Computers often build an electron's wave from many simple ripples. Sharp features need fine ripples, and those are expensive. One remedy is to replace the wave near the nucleus with a smoother stand-in that holds less charge, and to book the missing charge separately. How much charge is that?

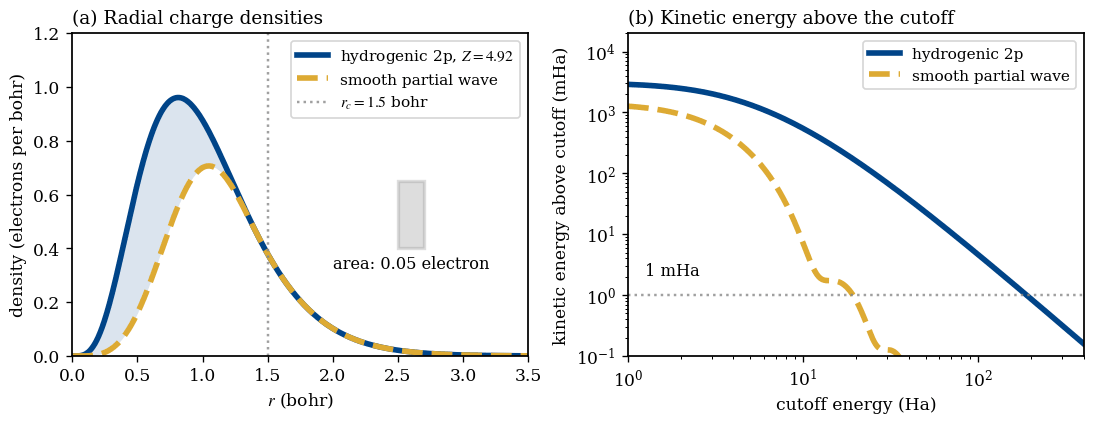

The solid curve in (a) is a simple model of oxygen's outer p electron: a hydrogen-like wave whose nuclear charge was chosen to put the peak at the radius calculated for oxygen. The area under it is exactly one electron. The dashed stand-in encloses less, and the blue band is the shortfall.

Use the grey rectangle as your measure. Slice the band into upright strips as wide as the rectangle, judge how many rectangles tall each strip is, and add them up. At 0.05 electron apiece, your total should come to roughly a third of an electron.

Panel (b) shows what the smoothing buys. Follow the dotted line, where both versions leave out the same small kinetic energy, to its two crossings. Divide the larger cutoff energy by the smaller. In a box of fixed size, the number of ripples grows as the cutoff to the power $3/2$, so raise your ratio to that power. The stand-in needs about thirty times fewer ripples.